# Chemical capacitance and quasi-static trapping of holes in mesoporous p-NiO

Hole traps in a mesoporous p-NiO film store charge that takes no part in transport. This guide derives what they do to the capacitance, the diffusion coefficient, the lifetime and the diffusion length. At each **Predict** prompt, write your answer down before reading on.

## 1. Premises and conventions

The elementary charge is $e>0$, electron energies $E$ increase upwards, and $E_v$ is the valence band edge. All densities are per volume of solid, averaged over many particles.

1. **Fixed bands.** The electrolyte in the pores screens the stored charge, so $E_v$ stays fixed relative to the redox level, and holes move by diffusion alone.
2. **Free holes.** With $E_F$ the quasi-Fermi level of the holes and $u=(E_F-E_v)/kT\gg1$, their density is $p=N_v e^{-u}$.
3. **Traps.** Above $E_v$ lies an exponential tail of $N_t$ states per volume,
$$g(E)=\frac{N_t}{kT_0}\,e^{-(E-E_v)/kT_0},\qquad \alpha=\frac{T}{T_0},\quad 0<\alpha<1 .$$
Each state holds at most one hole, with degeneracy factor one.
4. **Quasi-static trapping.** Free and trapped holes exchange fast enough to share one $E_F$ at every instant.
5. **Linear recombination.** Free holes are lost at the net rate $(p-p_0)/\tau_0$, and trapped holes do not recombine directly. Here $p_0$ is the free-hole density in the dark, where $E_F$ equals the redox level $E_{F0}$.
6. **Constant parameters.** $T$, $D_0$ and $\tau_0$ do not depend on $p$. The geometry of the pores is contained in $D_0$.

The photovoltage is $V=(E_{F0}-E_F)/e$. Adding holes lowers $E_F$ and makes $V$ positive. Premise 2 then gives
$$p=p_0\,e^{eV/kT}. \tag{1}$$

## 2. How many holes sit in the traps?

**Predict.** Which traps hold holes: those above $E_F$ or those below?

A hole is a missing electron, so the probability that a trap at $E$ holds one is
$$1-\frac{1}{1+e^{(E-E_F)/kT}}=\frac{1}{1+e^{(E_F-E)/kT}} .$$
This tends to one far above $E_F$. With $y=(E-E_v)/kT$, the trapped density is
$$p_t=N_t\int_0^\infty \frac{\alpha\,e^{-\alpha y}}{1+e^{u-y}}\,dy .$$

Extend the lower limit to $-\infty$, substitute $s=e^{u-y}$, and use the standard integral $\int_0^\infty s^{\alpha-1}/(1+s)\,ds=\pi/\sin\pi\alpha$, valid for $0<\alpha<1$:
$$p_t= N_tK\,e^{-\alpha u},\qquad K=\frac{\pi\alpha}{\sin\pi\alpha}. \tag{2}$$

The extension has added states below $E_v$, and its cost must be bounded. The capacitance will need the derivative $-dp_t/du$, whose integrand contains $e^{z}/(1+e^{z})^2$ with $z=u-y$. This factor is smaller than $e^{-z}$, so the added part of the derivative is smaller than
$$N_t\int_{-\infty}^0\alpha e^{-\alpha y}e^{y-u}\,dy=\frac{\alpha N_t}{1-\alpha}\,e^{-u}.$$
Division by the derivative of (2), $\alpha N_tKe^{-\alpha u}$, gives the relative error bound
$$\eta=\frac{e^{-(1-\alpha)u}}{(1-\alpha)K}. \tag{3}$$
Since $1/(1+e^z)<e^{-z}$ too, the same integral bounds the part added to $p_t$ itself. Its relative error is below $\alpha\eta$. Both bounds vanish as $u$ grows, so (2) is the leading form for $u\gg 1/(1-\alpha)$, and it is used from here on.

Eliminating $u$ with $e^{-u}=p/N_v$ gives
$$p_t=N_tK\left(\frac{p}{N_v}\right)^{\alpha}. \tag{4}$$

The trapped density grows more slowly than the free density because $\alpha<1$. Each further step of $E_F$ towards the valence band multiplies $p$ by a larger factor than $p_t$.

## 3. The chemical capacitance

The stored charge per volume is $e(p+p_t)$. The chemical capacitance per volume is its derivative with respect to $V$:
$$C_\mu=e\,\frac{d(p+p_t)}{dV}=-e^2\,\frac{d(p+p_t)}{dE_F}.$$
The minus sign belongs to holes, whose number rises as $E_F$ falls.

**Predict.** Equation (1) gives $p\propto e^{eV/kT}$. What is the corresponding law for $p_t$, and which factor appears on differentiation?

By (4), $p_t\propto p^\alpha\propto e^{\alpha eV/kT}$. Differentiation therefore multiplies $p$ by $e/kT$ and $p_t$ by $\alpha e/kT$:
$$C_\mu=\frac{e^2}{kT}\,(p+\alpha p_t). \tag{5}$$
Where $\alpha p_t\gg p$, this becomes
$$C_\mu\propto e^{\alpha eV/kT}=e^{eV/kT_0}.$$
In that range, a plot of $\ln C_\mu$ against $V$ has the slope $e/kT_0$, which measures the depth of the tail.

## 4. Conservation of holes

Let $G$ be the generation rate and $x$ the position across the film. Free holes diffuse and recombine, while the total density changes in time:
$$\frac{\partial (p+p_t)}{\partial t}=D_0\frac{\partial^2p}{\partial x^2}-\frac{p-p_0}{\tau_0}+G .$$

**Predict.** This is one equation with two unknown densities. Which premise removes one of them?

Premise 4 makes $p_t$ a function of the instantaneous $p$, so the chain rule gives $\partial p_t/\partial t=\theta\,\partial p/\partial t$ with
$$\theta=\frac{dp_t}{dp}=\alpha\,\frac{p_t}{p}\propto p^{\alpha-1}. \tag{6}$$
Hence
$$(1+\theta)\frac{\partial p}{\partial t}=D_0\frac{\partial^2p}{\partial x^2}-\frac{p-p_0}{\tau_0}+G. \tag{7}$$

Now write $p=\bar p+\delta p$ and $G=\bar G+\delta G$ about a uniform steady state. Since $\partial\bar p/\partial t=0$, the variation of $\theta$ multiplies $\partial\,\delta p/\partial t$ and is of second order. To first order, after division by $1+\theta(\bar p)$,
$$\frac{\partial\,\delta p}{\partial t}=D\,\frac{\partial^2\delta p}{\partial x^2}-\frac{\delta p}{\tau}+\frac{\delta G}{1+\theta},$$
$$D=\frac{D_0}{1+\theta},\qquad \tau=\tau_0(1+\theta). \tag{8}$$

Traps slow diffusion and recombination by the same factor. From (5) and (6), this factor is also a ratio of capacitances:
$$1+\theta=\frac{C_\mu}{e^2p/kT}.$$

### The scaling with density

**Predict.** When $\theta\gg1$, does $D$ rise or fall as holes are added?

By (6), $\theta$ falls with $p$, so $D$ rises. At any $\theta$ the logarithmic slope follows from (6) and (8):
$$\frac{d\ln D}{d\ln p}=(1-\alpha)\frac{\theta}{1+\theta}=-\frac{d\ln\tau}{d\ln p}. \tag{9}$$
For $\theta\gg1$ the slopes tend to $\pm(1-\alpha)$:
$$D\propto p^{\,1-\alpha},\qquad \tau\propto p^{-(1-\alpha)} .$$
For $\theta\ll1$ both slopes vanish and the free-hole values $D_0$ and $\tau_0$ return.

## 5. The diffusion length

**Predict.** Both $D$ and $\tau$ vary with $p$. What does their product do?

The factor $1+\theta$ cancels:
$$L=\sqrt{D\tau}=\sqrt{D_0\tau_0}. \tag{10}$$

The steady state confirms this without small signals. Set the time derivative in (7) to zero and take $G=0$. Then
$$D_0\frac{d^2(p-p_0)}{dx^2}=\frac{p-p_0}{\tau_0},$$
which has the decaying solution $p-p_0\propto e^{-x/L}$ with the same $L$. The traps drop out because their occupation no longer changes.

The cancellation requires $D$ and $\tau$ at the same density. If $D$ is taken at $p_a$ and $\tau$ at $p_b$, the square root of their product is
$$L\,\sqrt{\frac{1+\theta(p_b)}{1+\theta(p_a)}},$$
which is not the diffusion length unless the two values of $\theta$ agree.

## 6. Two ways to obtain the lifetime

Take open circuit, uniform illumination and no hole flux through either face of the film. The density is then uniform and the diffusion term in (7) vanishes.

### Modulated light (IMVS)

In intensity-modulated photovoltage spectroscopy, the generation rate carries a small part $\delta G=\mathrm{Re}(\gamma e^{i\omega t})$. Equation (7), linearised, gives the complex amplitude
$$\widehat{\delta p}=\frac{\gamma\tau_0}{1+i\omega\tau}.$$
From (1), $\widehat{\delta V}=(kT/e\bar p)\,\widehat{\delta p}$, so the photovoltage has the same frequency dependence.

**Predict.** At which $\omega$ is the imaginary part largest in magnitude?

The imaginary part is proportional to $-\omega\tau/(1+\omega^2\tau^2)$. The derivative of $\omega\tau/(1+\omega^2\tau^2)$ with respect to $\omega\tau$ is $(1-\omega^2\tau^2)/(1+\omega^2\tau^2)^2$, which changes from positive to negative at $\omega\tau=1$. Thus
$$\omega_{\rm peak}=\frac1\tau. \tag{11}$$

### Decay of the open-circuit voltage

Switch the light off, so that $G=0$. Equation (7) becomes
$$\frac{dp}{dt}=-\frac{p-p_0}{\tau},$$
where $\tau=\tau_0(1+\theta)$ is taken at the instantaneous density.

**Predict.** Convert this into $dV/dt$ with (1). Does $p_0$ leave a trace?

From $V=(kT/e)\ln(p/p_0)$,
$$\frac{dV}{dt}=\frac{kT}{e}\,\frac1p\frac{dp}{dt}=-\frac{kT}{e\tau}\left(1-e^{-eV/kT}\right). \tag{12}$$
For $eV\gg kT$ the bracket tends to one, and
$$\tau=-\frac{kT}{e}\left(\frac{dV}{dt}\right)^{-1}. \tag{13}$$
This is the time constant in (11), provided both are taken at the same $V$. At smaller $V$, expression (13) overestimates $\tau$ by the factor $1/(1-e^{-eV/kT})$.

### Why linear recombination matters

Replace premise 5 by a loss rate $\kappa p^\beta$ with $\beta>0$ and $p\gg p_0$.

**Predict.** Do the two methods still agree?

The modulated experiment responds to the derivative of the loss rate, while the decay responds to the rate itself:
$$\tau_{\rm IMVS}=\frac{1+\theta}{\beta\kappa p^{\beta-1}},\qquad
-\frac{kT}{e}\left(\frac{dV}{dt}\right)^{-1}=\frac{1+\theta}{\kappa p^{\beta-1}}=\beta\,\tau_{\rm IMVS}.$$
They agree for $\beta=1$. The small-signal diffusion length also changes, to $\sqrt{D_0/(\beta\kappa p^{\beta-1})}$, which is independent of density for $\beta=1$ alone.

## 7. Numerical illustration: a model p-NiO film

Take $T=$ 300 K and photovoltages of 0.10 V and 0.15 V. The cubic cell edge of NiO is 4.171 Å (compiled value, Peitao Liu 2019, temperature not stated). A rock-salt cell contains four nickel sites, which gives 5.51 × 10²² cm$^{-3}$ sites in the solid.

The remaining inputs are assumed parameters of the model:

- tail states per nickel site: 0.001, so $N_t=$ 5.51 × 10¹⁹ cm$^{-3}$;
- tail temperature $T_0=$ 1000 K, so $\alpha=$ 0.30;
- valence band density $N_v=$ 10²⁰ cm$^{-3}$;
- dark Fermi level 0.40 eV above $E_v$;
- $D_0=$ 10⁻⁴ cm$^2$ s$^{-1}$ and $\tau_0=$ 0.1 ms;
- film thickness 2000 nm and porosity 0.5.

**Predict.** From the lower to the higher photovoltage, which of $C_\mu$, $D$, $\tau$ and $L$ rise, which fall, and which stays?

First find $u$ from the dark level and $V$. It is 11.6 at the lower photovoltage and 9.67 at the higher. Then apply (1), (2), (5), (6), (8) and (10). The capacitance per film area is $C_\mu$ times the thickness times the solid fraction.

| Quantity | at 0.10 V | at 0.15 V |
|---|---|---|
| $p$ (cm$^{-3}$) | 9.12 × 10¹⁴ | 6.31 × 10¹⁵ |
| $p_t$ (cm$^{-3}$) | 1.98 × 10¹⁸ | 3.53 × 10¹⁸ |
| $\theta$ | 650 | 168 |
| capacitance per film area (F cm$^{-2}$) | 3.68 × 10⁻⁴ | 6.60 × 10⁻⁴ |
| $D$ (cm$^2$ s$^{-1}$) | 1.54 × 10⁻⁷ | 5.93 × 10⁻⁷ |
| $\tau$ (ms) | 65.1 | 16.9 |
| $L$ (nm) | 1000 | 1000 |

The capacitance and $D$ rise, $\tau$ falls, and $L$ stays. The edge bound (3) is 0.036 % at the lower photovoltage and 0.14 % at the higher, so the extended integral serves at both.

The cancellation of $1+\theta$ in (10) holds at every photovoltage, not only at the two in the table. The figure shows $D$, $\tau$ and $L$ against $V$, each divided by its free-hole value, at $T=$ 300 K and $T_0=$ 1000 K with the other model parameters as listed above. On the logarithmic scale, the rise of $D$ mirrors the fall of $\tau$, and $L$ stays on the level line midway between them.

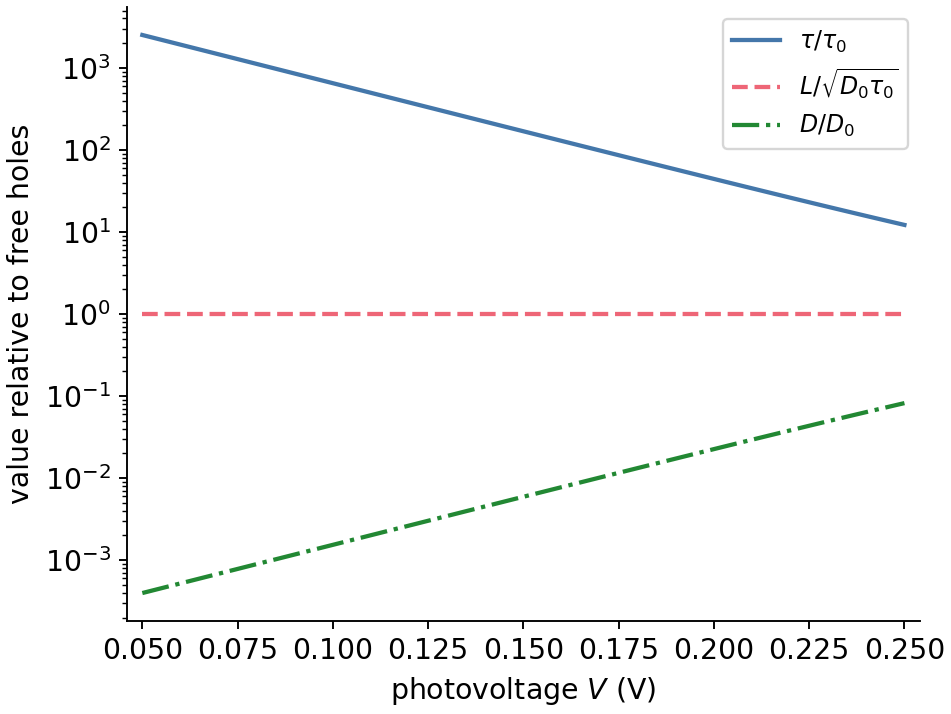

Both values of $\theta$ exceed 100, so the power law should describe the change of $D$. The table gives a ratio of 3.86, and $(p_2/p_1)^{1-\alpha}$ gives 3.87. Pairing $D$ at the lower photovoltage with $\tau$ at the higher would give a false length of 509 nm.

Finally, compare the two lifetime methods at 0.10 V. The imaginary part of the IMVS response peaks at $\omega=$ 15.4 s$^{-1}$, or a frequency of 2.45 Hz. Equation (12) predicts a decay rate of −0.389 V s$^{-1}$. Inserted in (13), this rate gives 66.4 ms, against $\tau=$ 65.1 ms. Dividing out the factor $1/(1-e^{-eV/kT})=$ 1.02 restores the agreement.